Pressure width of a compound AB between its two liquidus branches, with In–Sb as the model case

1. What I fix at the start

I consider a solid compound AB in a closed vessel at uniform temperature T, with a vapour that contains the molecule B₂. I want the range of the partial pressure p of B₂ over which the solid is stable against melting. My premises are these.

(a) The solid has the fixed composition 1:1. Its Gibbs energy per mole of formula units AB is Gs(T).
(b) The melt is a regular solution. With y the mole fraction of B, its Gibbs energy per mole of atoms is

g(y) = (1−y)μA° + yμB° + RT[(1−y) ln(1−y) + y ln y] + W y(1−y).

Here μA° and μB° belong to the pure liquids at T, stable or supercooled, and W is a constant energy per mole of atoms.
(c) The melt is the one condensed phase that competes with the solid. I leave out the elemental solids.
(d) W < 2RT at every temperature considered, including the melting point TF.
(e) The entropy of fusion ΔSF > 0, per mole of formula units, is independent of temperature. It is the entropy of the melt with y = 1/2 minus that of the solid. At TF these two phases have equal Gibbs energy.
(f) The vapour is ideal, and the Gibbs energies of the condensed phases do not depend on pressure.

Premise (d) makes the melt curve strictly convex, because

g″(y) = RT/[y(1−y)] − 2W,

and 1/[y(1−y)] is at least 4, so that g″ ≥ 4RT − 2W > 0.

2. Chemical potentials in the melt

The tangent to g at y cuts the axes y = 0 and y = 1 at the two chemical potentials:

μA = g − y g′ = μA° + RT ln(1−y) + W y²
μB = g + (1−y) g′ = μB° + RT ln y + W(1−y)².

I shall also need the slope itself, which is their difference:

g′(y) = μB − μA = μB° − μA° + RT ln[y/(1−y)] + W(1−2y).

3. The liquidus

One formula unit that dissolves gives one atom A and one atom B to the melt. Solid and melt are therefore in equilibrium when

μA(y) + μB(y) = Gs.   (1)

I do not know Gs on the scale of the pure liquids, so I take the melt of composition 1/2 as an intermediate reference, supercooled if T < TF. Two moles of its atoms hold one mole of formula units, and its Gibbs energy exceeds that of the solid by

ΔG(T) = 2g(1/2) − Gs.

By (e), dΔG/dT = −ΔSF and ΔG(TF) = 0. Integration gives

ΔG(T) = ΔSF(TF − T).   (2)

Next I compare a melt of composition y with the reference melt at the same T. The pure-liquid terms cancel:

μA(y) + μB(y) − 2g(1/2) = RT ln[y(1−y)] + W[y² + (1−y)²] − RT ln(1/4) − W/2.

Since y² + (1−y)² − 1/2 = 2(1/2 − y)², the right-hand side is

Φ(y) = RT ln[4y(1−y)] + 2W(1/2 − y)².

Hence, for every y,

μA(y) + μB(y) − Gs = Φ(y) + ΔG(T).   (3)

Setting this to zero as (1) requires gives the Vieland liquidus:

RT ln[4y(1−y)] + 2W(1/2 − y)² = −ΔSF(TF − T).   (4)

4. How many branches there are

Φ does not change when y and 1−y are exchanged, so the roots of (4) come in mirror pairs. The derivative is

Φ′(y) = (1−2y){RT/[y(1−y)] − 2W}.

The brace is g″, which is positive. Φ therefore rises strictly from −∞ at y → 0 to zero at y = 1/2, and then falls as the mirror image. This leaves three cases.

– For T < TF the right-hand side of (4) is negative. There is one root x below 1/2 and one root 1−x above it.
– For T = TF the single root is y = 1/2.
– For T > TF the right-hand side is positive and there is no root.

From here on x denotes the root below 1/2. The melt with y = x is the A-rich branch, and the melt with y = 1−x is the B-rich branch.

5. Why the two branches bound the solid

That each branch is an equilibrium does not yet show that the solid is stable between them and unstable outside. I check this with the common-tangent construction.

With the solid present, μA + μB = Gs. One quantity remains free, and I choose s = μB − μA. Then

μB = (Gs + s)/2,  μA = (Gs − s)/2.   (5)

One mole of melt of composition y, made from matter at these potentials, changes the Gibbs energy by g(y) − (1−y)μA − yμB. The solid is stable if this is nowhere negative. By (5), the subtracted part is the straight line

(1−y)μA + yμB = Gs/2 + s(y − 1/2).

The line passes through the solid's point (1/2, Gs/2) with slope s, and it must nowhere lie above g. At y = 1/2 this requires ΔG ≥ 0, which holds for T ≤ TF. For other y I define, with T < TF,

q(y) = [g(y) − Gs/2]/(y − 1/2).

The condition becomes s ≤ q(y) for all y > 1/2, and s ≥ q(y) for all y < 1/2. Differentiating q and using g + (1/2 − y)g′ = (μA + μB)/2 together with (3), I find

(y − 1/2)² q′(y) = [Gs − μA(y) − μB(y)]/2 = −[Φ(y) + ΔG]/2.

The sign of Φ + ΔG is known from section 4: positive between x and 1−x, negative outside. On the right, q thus falls from y = 1/2 to y = 1−x and rises afterwards, so its minimum is at 1−x. On the left, q rises up to y = x and falls afterwards, so its maximum is at x. Where q′ = 0 the line is tangent to g, and there q = g′. The solid is therefore stable for

g′(x) ≤ s ≤ g′(1−x).   (6)

At either end it coexists with the melt of that branch. Outside the interval some melt has a lower Gibbs energy than the matter it is made from, and the solid is not stable.

6. From the slope to the pressure

By (5), μB changes by half the change of s. Inserting g′ from section 2, I get the width in chemical potential:

ΔμB = [g′(1−x) − g′(x)]/2 = RT ln[(1−x)/x] − W(1−2x).   (7)

The pure-liquid terms have dropped out. Subtracting μB(x) from μB(1−x) directly gives the same expression.

The width is positive for x < 1/2: it vanishes at x = 1/2, and its derivative with respect to x is −{RT/[x(1−x)] − 2W} < 0. The B-rich branch is thus the high-pressure edge.

Equilibrium between B₂ in the vapour and B in the condensed phases means

2μB = μ°(B₂) + RT ln(p/p°),   (8)

where p° is the standard pressure. At fixed T the standard terms are the same at both edges, so

Δ ln p = 2ΔμB/RT = 2{ln[(1−x)/x] − W(1−2x)/RT}.   (9)

This is the pressure width of the existence region, with x taken from (4). Relation (8) contains the partial pressure of B₂ alone, so other molecules in the ideal vapour leave (9) unchanged.

Equation (8) also places each edge on a pressure scale. Let p* be the partial pressure of B₂ over pure liquid B at T. Then

p/p* = {y exp[W(1−y)²/RT]}²,   (10)

with y = x at the lower edge and y = 1−x at the upper edge.

7. How the region closes at TF

I write δ = 1/2 − x, so that 4x(1−x) = 1 − 4δ². Since −ln(1 − 4δ²) ≥ 4δ², equation (4) gives

(4RT − 2W)δ² ≤ ΔSF(TF − T).

By (d) the factor on the left stays positive at TF, so δ → 0 as T → TF from below. To leading order in δ the inequality becomes an equality, while (7) becomes

ΔμB ≈ (4RT − 2W)δ.

Eliminating δ, and setting T = TF in the factors that stay finite, I obtain

Δ ln p ≈ (2/RTF) √[(4RTF − 2W) ΔSF (TF − T)].   (11)

The width vanishes at TF as the square root of the undercooling TF − T. Its slope with respect to temperature therefore diverges there.

8. Numerical illustration: a model In–Sb system

I take A = In and B = Sb, so that the solid is InSb and the vapour molecule is Sb₂. The thermochemical parameters are assumed, round values: TF = 800 K, ΔSF = 60 J/(mol K) per mole of InSb, and W = −10 kJ/mol. The results belong to this model, under the premises of section 1. The chosen temperature is T = 780 K.

First, the inputs to (4):

RT = 6.49 kJ/mol
W/RT = −1.54
ΔSF(TF − T) = 1.20 kJ/mol, or 0.185 in units of RT.

W is negative, so W < 2RT holds. The root of (4) below 1/2 is

x = 0.341.

The In-rich melt in equilibrium with the solid has an Sb fraction of 0.341, and the Sb-rich melt has 0.659.

Next, the two terms of (9):

ln[(1−x)/x] = 0.660
−W(1−2x)/RT = 0.491

Twice their sum is

Δ ln p = 2.30.

The Sb₂ pressure at the upper edge is therefore 9.99 times that at the lower edge, a width of 0.999 decades. In chemical potential, (7) gives ΔμSb = 7.46 kJ/mol.

Equation (10) places the edges at p/p* = 0.0304 on the In-rich side and p/p* = 0.304 on the Sb-rich side, with p* the Sb₂ pressure over pure liquid Sb in the model.

The coexistence curve has a rounded top at TF = 800 K, where its In-rich left flank and its Sb-rich right flank meet. It follows from (4) and (10) with ΔSF = 60 J/(mol K) and W = −10 kJ/mol held fixed and p* taken at each temperature; solid InSb is stable below it. The horizontal line at 780 K cuts the flanks at the two edges just calculated.

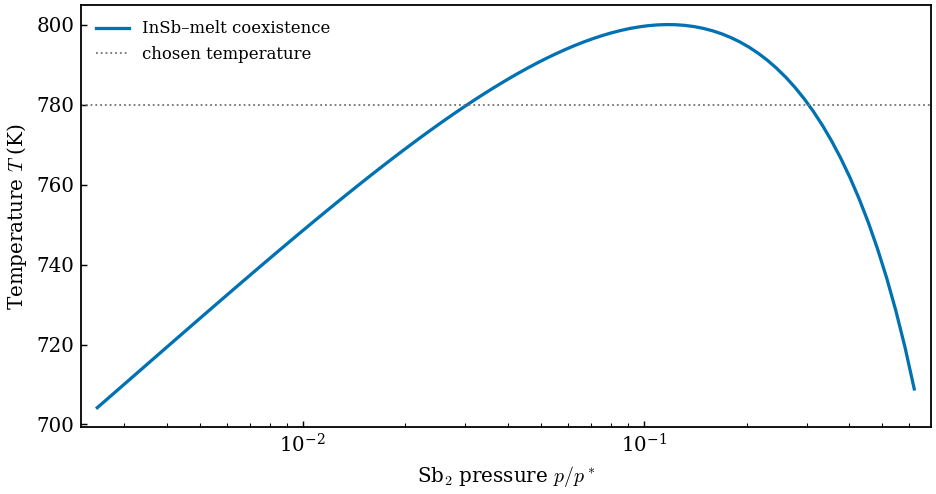

The closing law (11), evaluated at the same temperature, gives Δ ln p ≈ 2.25, which is smaller than the value from (9).